# Rigid CO₂ in molecular dynamics: motion of the axis and choice of constraints

## Problem

A simulation of a process gas represents CO₂ by a rigid model of three collinear point masses. Sites 1 and 3 are oxygen atoms of mass $m_\mathrm{O}$ = 16 amu. Site 2 is a carbon atom of mass $m_\mathrm{C}$ = 12 amu, midway between them. The C–O distance has the assumed value $\ell$ = 1.15 Å, and all numerical results below belong to this model.

The motion is classical and has no thermostat. The applied site forces $\mathbf f_a$ derive from a potential energy $U$ of the site positions $\mathbf r_a$. The constraint forces do no work in displacements that respect the constraints.

The unit vector $\mathbf u$ points from site 1 to site 3. At the time $t_n$ it is $\mathbf u_n=(1,0,0)$, and its rate of change is $\mathbf v$ = (0, 3, 2) ps⁻¹. The surrounding molecules exert these forces:

| Site | $f_x$ (meV/Å) | $f_y$ (meV/Å) | $f_z$ (meV/Å) |
|---|---|---|---|
| 1 (O) | 30 | −40 | 10 |
| 2 (C) | −10 | 60 | 30 |
| 3 (O) | −10 | 50 | −20 |

1. Derive the equations of motion of the centre of mass and of $\mathbf u$, and evaluate both accelerations at $t_n$.
2. Advance $\mathbf u$ by one leapfrog step of length $h$ = 5 fs. Find the multiplier that keeps $|\mathbf u|=1$.
3. Suppose instead that the molecule is held rigid by its three interatomic distances, with an O–C–O angle $\theta=\pi-\delta$. Find the determinant of the linear system for the constraint forces. Then find these forces for a molecule at rest whose sole load is a force $f$ = 60 meV/Å on the carbon atom, directed along the bisector into the angle. Evaluate for $\delta$ = 0.1, 0.01 and 0.001 rad, and examine $\delta=0$.
4. Construct Cartesian constraints that are independent for the straight molecule. Compute their forces for the data in the table, and show that they reproduce the motion of part 1.

## Solution

Masses are in amu, lengths in Å, times in ps and energies in meV. One conversion connects them: 1 meV/(amu Å²) = 9.6485 ps⁻². A dot denotes a time derivative, and the subscript $\perp$ denotes the part of a vector perpendicular to the axis.

### 1. Equations of motion

**Coordinates.** Each site of a rigid linear molecule lies at a fixed signed distance $d_a$ from the centre of mass $\mathbf R$:

$$
\mathbf r_a=\mathbf R+d_a\mathbf u,\qquad \sum_a m_ad_a=0 .
$$

In the present model $d_1=-\ell$, $d_2=0$ and $d_3=\ell$. The vector $\mathbf R$ has three free components and the unit vector $\mathbf u$ has two, so the molecule has five degrees of freedom.

Insert $\dot{\mathbf r}_a=\dot{\mathbf R}+d_a\dot{\mathbf u}$ into the kinetic energy $K$. The cross term is proportional to $\sum_a m_ad_a$ and vanishes, which leaves

$$
K=\tfrac12M|\dot{\mathbf R}|^2+\tfrac12I|\dot{\mathbf u}|^2,\qquad M=\sum_a m_a,\qquad I=\sum_a m_ad_a^2 .
$$

Here $M$ is the total mass and $I$ is the moment of inertia about a transverse axis through the centre of mass.

**Generalised forces.** A small displacement changes the potential energy by

$$
\mathrm dU=-\sum_a\mathbf f_a\cdot\mathrm d\mathbf r_a=-\mathbf F\cdot\mathrm d\mathbf R-\mathbf g\cdot\mathrm d\mathbf u,
$$

where

$$
\mathbf F=\sum_a\mathbf f_a,\qquad \mathbf g=\sum_a d_a\mathbf f_a .
$$

The vector $\mathbf g$ has the unit of energy, because $\mathbf u$ is dimensionless. The torque about the centre of mass is $\sum_a d_a\mathbf u\times\mathbf f_a=\mathbf u\times\mathbf g$.

**The length condition.** Treat the three components of $\mathbf u$ as independent and impose the unit length with a Lagrange multiplier $\Lambda$. The Lagrangian $K-U+\tfrac12\Lambda(|\mathbf u|^2-1)$ gives

$$
M\ddot{\mathbf R}=\mathbf F,\qquad I\ddot{\mathbf u}=\mathbf g+\Lambda\mathbf u . \tag{1}
$$

Differentiating $|\mathbf u|^2=1$ once gives $\mathbf u\cdot\dot{\mathbf u}=0$. Differentiating again gives $\mathbf u\cdot\ddot{\mathbf u}=-|\dot{\mathbf u}|^2$. The scalar product of the second equation in (1) with $\mathbf u$ therefore fixes the multiplier:

$$
\Lambda=-\mathbf u\cdot\mathbf g-I|\dot{\mathbf u}|^2 . \tag{2}
$$

Substituting it back yields the equation of motion of the axis,

$$
\boxed{\;\ddot{\mathbf u}=\frac{\mathbf g_\perp}{I}-|\dot{\mathbf u}|^2\,\mathbf u,\qquad \mathbf g_\perp=\mathbf g-(\mathbf u\cdot\mathbf g)\,\mathbf u\;} \tag{3}
$$

The first term turns the axis. The second is the centripetal acceleration that keeps the tip of $\mathbf u$ on the unit sphere. The axial part of $\mathbf g$ is cancelled by the constraint and drops out of the motion.

**Numbers.** The total mass is $M=2m_\mathrm{O}+m_\mathrm{C}$ = 44 amu, and $I=2m_\mathrm{O}\ell^2$ = 42.32 amu Å². The force sums are

- $\mathbf F$ = (10, 70, 20) meV/Å,
- $\mathbf g=\ell\,(\mathbf f_3-\mathbf f_1)$ = (-46.0, 103.5, -34.5) meV.

The force on the carbon atom is absent from $\mathbf g$ because $d_2=0$. Since $\mathbf u_n$ lies along $x$, the projection in (3) removes the $x$ component of $\mathbf g$. With the abbreviation $\mathbf A=\mathbf g_\perp/I$ and with $|\mathbf v|^2$ = 13 ps⁻², the accelerations are

- $\ddot{\mathbf R}$ = (2.19, 15.3, 4.39) Å/ps²,
- $\mathbf A$ = (0, 23.6, −7.87) ps⁻²,
- $\ddot{\mathbf u}$ = (−13, 23.6, −7.87) ps⁻².

### 2. One leapfrog step

**The scheme.** Leapfrog stores the axis at whole steps and its velocity at half steps. Write the two half-step velocities next to $t_n$ as

$$
\mathbf w_-=\frac{\mathbf u_n-\mathbf u_{n-1}}{h},\qquad \mathbf w_+=\frac{\mathbf u_{n+1}-\mathbf u_n}{h}.
$$

In (1) the constraint term points along the current axis. Collect it and the axial part of $\mathbf g/I$ into one unknown $\lambda$, of unit ps⁻². The step is then

$$
\mathbf w_+=\mathbf w_-+h\,(\mathbf A+\lambda\mathbf u_n),\qquad \mathbf u_{n+1}=\mathbf u_n+h\mathbf w_+ , \tag{4}
$$

with $\mathbf A$ evaluated at $t_n$. The condition $|\mathbf u_{n+1}|=1$ determines $\lambda$.

**Transverse part.** Let $\mathbf p_\pm$ be the part of $h\mathbf w_\pm$ perpendicular to $\mathbf u_n$. The multiplier does not enter the transverse part of (4), which reads

$$
\mathbf p_+=\mathbf p_-+h^2\mathbf A .
$$

The data give the velocity at a whole step. To start the scheme, we adopt the convention that $\mathbf v$ is the transverse part of the mean of $\mathbf w_-$ and $\mathbf w_+$. Then $\mathbf p_++\mathbf p_-=2h\mathbf v$, and so

$$
\mathbf p_\pm=h\mathbf v\pm\tfrac12h^2\mathbf A . \tag{5}
$$

**Axial part.** The transverse part of $\mathbf u_{n+1}$ is $\mathbf p_+$, and that of $\mathbf u_{n-1}$ is $-\mathbf p_-$. Both vectors have unit length, so Pythagoras' theorem supplies their axial parts:

$$
\mathbf u_{n\pm1}=\sqrt{1-|\mathbf p_\pm|^2}\;\mathbf u_n\pm\mathbf p_\pm . \tag{6}
$$

We require $|\mathbf p_\pm|<1$ and take the positive root, for which $\mathbf u_{n\pm1}\to\mathbf u_n$ as $h\to0$. The negative root would reverse the molecule in that limit.

Equation (4) is equivalent to $\mathbf u_{n+1}-2\mathbf u_n+\mathbf u_{n-1}=h^2(\mathbf A+\lambda\mathbf u_n)$. Its scalar product with $\mathbf u_n$, combined with (6), gives the multiplier in closed form:

$$
\boxed{\;\lambda=\frac{\sqrt{1-|\mathbf p_+|^2}+\sqrt{1-|\mathbf p_-|^2}-2}{h^2}\;} \tag{7}
$$

**Relation to the continuous motion.** From (5),

$$
|\mathbf p_\pm|^2=h^2|\mathbf v|^2\pm h^3\,\mathbf v\cdot\mathbf A+\tfrac14h^4|\mathbf A|^2 .
$$

Expand each root in (7) with $\sqrt{1-x}=1-x/2-x^2/8-\dots$. The odd powers of $h$ cancel between the two roots, and

$$
\lambda=-|\mathbf v|^2-\tfrac14h^2\left(|\mathbf A|^2+|\mathbf v|^4\right)+O(h^4). \tag{8}
$$

As $h\to0$ the multiplier tends to the centripetal coefficient $-|\mathbf v|^2$ of (3).

**Numbers.** Equations (5) and (6) give the dimensionless vectors

| Vector | $x$ | $y$ | $z$ |
|---|---|---|---|
| $\mathbf p_-$ | 0 | 0.014705 | 0.010098 |
| $\mathbf p_+$ | 0 | 0.015295 | 0.009902 |
| $\mathbf u_{n-1}$ | 0.999841 | -0.014705 | -0.010098 |
| $\mathbf u_{n+1}$ | 0.999834 | 0.015295 | 0.009902 |

The multiplier (7) is $\lambda$ = -13.0049 ps⁻². Its difference from $-|\mathbf v|^2$ is −0.00492 ps⁻², and the $h^2$ term of (8) gives −0.00492 ps⁻². The velocity carried to the next step is $\mathbf w_+$ = (-0.0332, 3.0590, 1.9803) ps⁻¹.

If $-|\mathbf v|^2$ were used in (4) in place of $\lambda$, the axial part of $\mathbf u_{n+1}$ would be too large by $\tfrac14h^4(|\mathbf A|^2+|\mathbf v|^4)$ to leading order. For these data the length of the axis vector would exceed 1 by 1.23 × 10⁻⁷ after one step. With (7) it stays equal to 1 by construction.

### 3. Three distance constraints

**The linear system.** Return to the nine Cartesian coordinates and impose

$$
\sigma_1=|\mathbf r_1-\mathbf r_2|-\ell=0,\qquad \sigma_2=|\mathbf r_3-\mathbf r_2|-\ell=0,
$$

$$
\sigma_3=|\mathbf r_3-\mathbf r_1|-2\ell\sin(\theta/2)=0 .
$$

Let $\nabla_a$ be the gradient with respect to $\mathbf r_a$. Each constraint acts through a multiplier $T_k$:

$$
m_a\ddot{\mathbf r}_a=\mathbf f_a-\sum_kT_k\nabla_a\sigma_k .
$$

With this sign $T_k$ is a tension: it has the unit of force and is positive when it pulls its pair of atoms together. Differentiate $\sigma_k=0$ twice with respect to time and insert the accelerations. The result is

$$
\sum_jZ_{kj}T_j=q_k,\qquad Z_{kj}=\sum_a\frac{\nabla_a\sigma_k\cdot\nabla_a\sigma_j}{m_a}, \tag{9}
$$

with the right-hand side

$$
q_k=\sum_a\frac{\nabla_a\sigma_k\cdot\mathbf f_a}{m_a}+\sum_{a,b}\dot{\mathbf r}_a\cdot(\nabla_a\nabla_b\sigma_k)\cdot\dot{\mathbf r}_b .
$$

The matrix $Z$ is the Gram matrix of the gradients, weighted with the inverse masses. It is therefore invertible when the gradients are linearly independent and singular when they are dependent.

**The determinant.** Scalar products do not depend on the orientation of the molecule, so choose a convenient frame. Write $s=\sin(\theta/2)$ and $c=\cos(\theta/2)$. Put the carbon atom at the origin, site 1 at $\ell(-s,c,0)$ and site 3 at $\ell(s,c,0)$. The gradient of a distance is the unit vector along the line that joins the pair. With

$$
\mathbf e_1=(-s,c,0),\qquad \mathbf e_2=(s,c,0),\qquad \mathbf e_3=(1,0,0),
$$

the gradients are:

| Constraint | $\nabla_1$ | $\nabla_2$ | $\nabla_3$ |
|---|---|---|---|
| $\sigma_1$ | $\mathbf e_1$ | $-\mathbf e_1$ | $\mathbf 0$ |
| $\sigma_2$ | $\mathbf 0$ | $-\mathbf e_2$ | $\mathbf e_2$ |
| $\sigma_3$ | $-\mathbf e_3$ | $\mathbf 0$ | $\mathbf e_3$ |

Define $\alpha=1/m_\mathrm{O}$ and $\beta=1/m_\mathrm{C}$. Since $\mathbf e_1\cdot\mathbf e_2=\cos\theta$ and $\mathbf e_2\cdot\mathbf e_3=-\mathbf e_1\cdot\mathbf e_3=s$,

$$
Z=\begin{pmatrix}\alpha+\beta&\beta\cos\theta&\alpha s\\ \beta\cos\theta&\alpha+\beta&\alpha s\\ \alpha s&\alpha s&2\alpha\end{pmatrix}.
$$

The vector $(1,-1,0)$ is an eigenvector with eigenvalue $\alpha+\beta-\beta\cos\theta=\alpha+2\beta s^2$. In the orthonormal basis $(1,1,0)/\sqrt2$ and $(0,0,1)$, the remaining block is

$$
\begin{pmatrix}\alpha+2\beta c^2&\sqrt2\,\alpha s\\ \sqrt2\,\alpha s&2\alpha\end{pmatrix}.
$$

Its determinant is $2\alpha(\alpha+2\beta c^2)-2\alpha^2s^2=2\alpha(\alpha+2\beta)c^2$. Multiply by the first eigenvalue and use $\sin\theta=2sc$:

$$
\boxed{\;\det Z=\frac{\alpha(\alpha+2\beta)(\alpha+2\beta s^2)}{2s^2}\,\sin^2\theta\;} \tag{10}
$$

As $\theta\to\pi$, the factor in front of $\sin^2\theta$ tends to $\tfrac12\alpha(\alpha+2\beta)^2$ = 0.001641 amu⁻³. The determinant therefore vanishes as $\sin^2\theta$, which is $\delta^2$ to leading order.

**The tensions.** For the molecule at rest with $\mathbf f_2=(0,f,0)$ and no other load, $q_1=q_2=-\beta fc$ and $q_3=0$. For $\theta<\pi$ the solution of (9) is unique, and symmetry gives $T_1=T_2$. The third row then gives $T_3=-sT_1$. The first row becomes $(\alpha+2\beta)c^2\,T_1=-\beta fc$. Since $\beta/(\alpha+2\beta)=m_\mathrm{O}/M$,

$$
T_1=T_2=-\frac{m_\mathrm{O}}{M}\,\frac{f}{\cos(\theta/2)},\qquad T_3=\frac{m_\mathrm{O}}{M}\,f\tan(\theta/2). \tag{11}
$$

Equations (10) and (11) give:

| $\delta$ (rad) | $\det Z$ (amu⁻³) | $T_1=T_2$ (eV/Å) | $T_3$ (eV/Å) |
|---|---|---|---|
| 0.1 | 1.64 × 10⁻⁵ | −0.4365 | 0.4360 |
| 0.01 | 1.64 × 10⁻⁷ | −4.364 | 4.364 |
| 0.001 | 1.64 × 10⁻⁹ | −43.64 | 43.64 |

Each tenfold reduction of $\delta$ lowers the determinant about a hundredfold and raises the magnitudes of the tensions about tenfold.

A force balance explains the growth. The load passes through the centre of mass, so the rigid molecule translates with acceleration $f/M$. Each oxygen atom needs the force $m_\mathrm{O}f/M$ = 21.8 meV/Å along $y$. The C–O constraint pushes along the bond, whose $y$ component is $\cos(\theta/2)$. The push must grow as the inverse of this component, and the O–O tension cancels its $x$ part.

The curves of $|T_1|$ and $T_3$ merge and rise as $1/\delta$ when the molecule straightens. They show (11) on logarithmic axes, for the masses of CO₂ and the fixed load $f$ = 60 meV/Å. The horizontal line marks the transverse force $m_\mathrm{O}f/M$ that each oxygen atom needs, which is the same at every angle and lies far below both curves at small $\delta$.

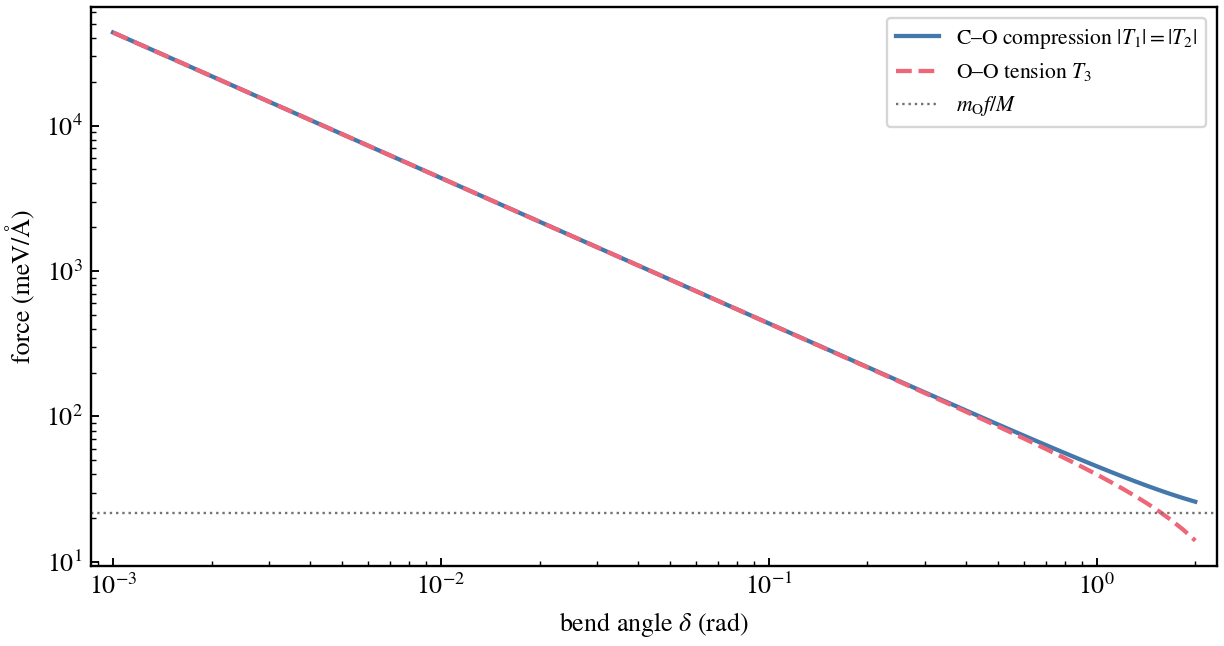

**The straight molecule.** At $\theta=\pi$ we have $\mathbf e_2=\mathbf e_3=-\mathbf e_1$, and the table of gradients shows that

$$
\nabla_a\sigma_1+\nabla_a\sigma_2-\nabla_a\sigma_3=\mathbf 0\qquad\text{for }a=1,2,3 .
$$

This identity involves bond directions alone, so it holds for a linear triatomic with any masses and bond lengths. The first two gradients remain independent, and $Z$ has rank 2. The constraints then restrict two of the nine Cartesian directions at first order. Seven directions are left, whereas the rigid molecule has five degrees of freedom.

The two extra directions are the bends. Moving the carbon atom sideways by $y$ with the oxygen atoms fixed changes each C–O distance by $\sqrt{\ell^2+y^2}-\ell=y^2/(2\ell)+O(y^4)$, which has no linear term. All three gradients point along the axis, so no finite tensions can pass a transverse force from the carbon atom to the oxygen atoms. Under the load of this part the carbon atom would accelerate sideways at $f/m_\mathrm{C}$ and leave the line.

### 4. A linear vector condition for the central atom

**The constraints.** Keep the O–O distance, and replace the two C–O distances by the statement that the carbon atom sits at the midpoint:

$$
\boxed{\;\boldsymbol\chi=\mathbf r_2-\tfrac12(\mathbf r_1+\mathbf r_3)=\mathbf 0,\qquad \sigma_3=|\mathbf r_3-\mathbf r_1|-2\ell=0\;} \tag{12}
$$

These are four scalar conditions, which leave $9-4=5$ degrees of freedom if their gradients are independent. Let $\hat{\mathbf x}_i$ be a Cartesian unit vector. On sites 1, 2 and 3 the gradient of the component $\chi_i$ is $(-\tfrac12\hat{\mathbf x}_i,\ \hat{\mathbf x}_i,\ -\tfrac12\hat{\mathbf x}_i)$, and that of $\sigma_3$ is $(-\mathbf u,\ \mathbf 0,\ \mathbf u)$.

In the mixed elements of the matrix defined in (9), the contributions of the two oxygen atoms cancel. The matrix for the new set is diagonal:

$$
Z'=\operatorname{diag}\left(\beta+\tfrac12\alpha,\ \beta+\tfrac12\alpha,\ \beta+\tfrac12\alpha,\ 2\alpha\right).
$$

Its determinant is $2\alpha(\beta+\tfrac12\alpha)^3$ = 1.88 × 10⁻⁴ amu⁻⁴ for every orientation, so the four gradients are independent.

For unequal bonds the vector condition reads $\mathbf r_2=(1-\gamma)\mathbf r_1+\gamma\mathbf r_3$, where $\gamma$ is the distance from site 1 to site 2 divided by the end-to-end distance. The gradients remain independent. On the central atom those of the vector condition are the three Cartesian unit vectors, while the nonzero gradient of the end-to-end distance has no component there.

**The constraint forces.** Let the vector multiplier $\boldsymbol\eta$ be the constraint force on the carbon atom, and let $T$ be the O–O tension. The gradients of (12) distribute them as follows:

$$
\begin{aligned}
m_\mathrm{O}\ddot{\mathbf r}_1&=\mathbf f_1-\tfrac12\boldsymbol\eta+T\mathbf u,\\
m_\mathrm{C}\ddot{\mathbf r}_2&=\mathbf f_2+\boldsymbol\eta,\\
m_\mathrm{O}\ddot{\mathbf r}_3&=\mathbf f_3-\tfrac12\boldsymbol\eta-T\mathbf u .
\end{aligned} \tag{13}
$$

The constraint forces cancel in the sum of the three equations, which gives $M\ddot{\mathbf R}=\mathbf F$. The midpoint condition implies $\mathbf r_2=\mathbf R$, so the middle equation yields

$$
\boldsymbol\eta=\frac{m_\mathrm{C}}{M}\mathbf F-\mathbf f_2 . \tag{14}
$$

Next subtract the first equation from the third, use $\mathbf r_3-\mathbf r_1=2\ell\mathbf u$, and multiply by $\ell$. The vector multiplier cancels and leaves

$$
I\ddot{\mathbf u}=\mathbf g-2\ell T\mathbf u .
$$

This is the axis equation in (1) with $\Lambda=-2\ell T$. The constraints (12) therefore produce the motion (3), and (2) gives the tension:

$$
T=\frac{\mathbf u\cdot\mathbf g+I|\dot{\mathbf u}|^2}{2\ell}. \tag{15}
$$

For the load of part 3, (14) gives $\boldsymbol\eta=(0,-2m_\mathrm{O}f/M,0)$. Each oxygen atom receives $-\boldsymbol\eta/2$, which is the finite transverse force $m_\mathrm{O}f/M$ required by the force balance.

**Numbers.** For the forces in the problem statement, (14) gives $\boldsymbol\eta$ = (12.7, −40.9, −24.5) meV/Å.

In (15), the applied forces compress the molecule, with $\mathbf u\cdot\mathbf g$ = -46.0 meV, while the rotation contributes $I|\mathbf v|^2$ = 57.0 meV. The rotational term is the larger in magnitude, so the O–O constraint is under tension: $T$ = 4.79 meV/Å.

Inserting $\boldsymbol\eta$ and $T$ into (13) gives the site accelerations:

| Site | $\ddot x$ (Å/ps²) | $\ddot y$ (Å/ps²) | $\ddot z$ (Å/ps²) |
|---|---|---|---|
| 1 (O) | 17.14 | -11.79 | 13.43 |
| 2 (C) | 2.19 | 15.35 | 4.39 |
| 3 (O) | -12.76 | 42.49 | -4.66 |

The carbon row is the mean of the two oxygen rows, as the midpoint condition demands. Each row equals $\ddot{\mathbf R}+d_a\ddot{\mathbf u}$ with the accelerations found in part 1.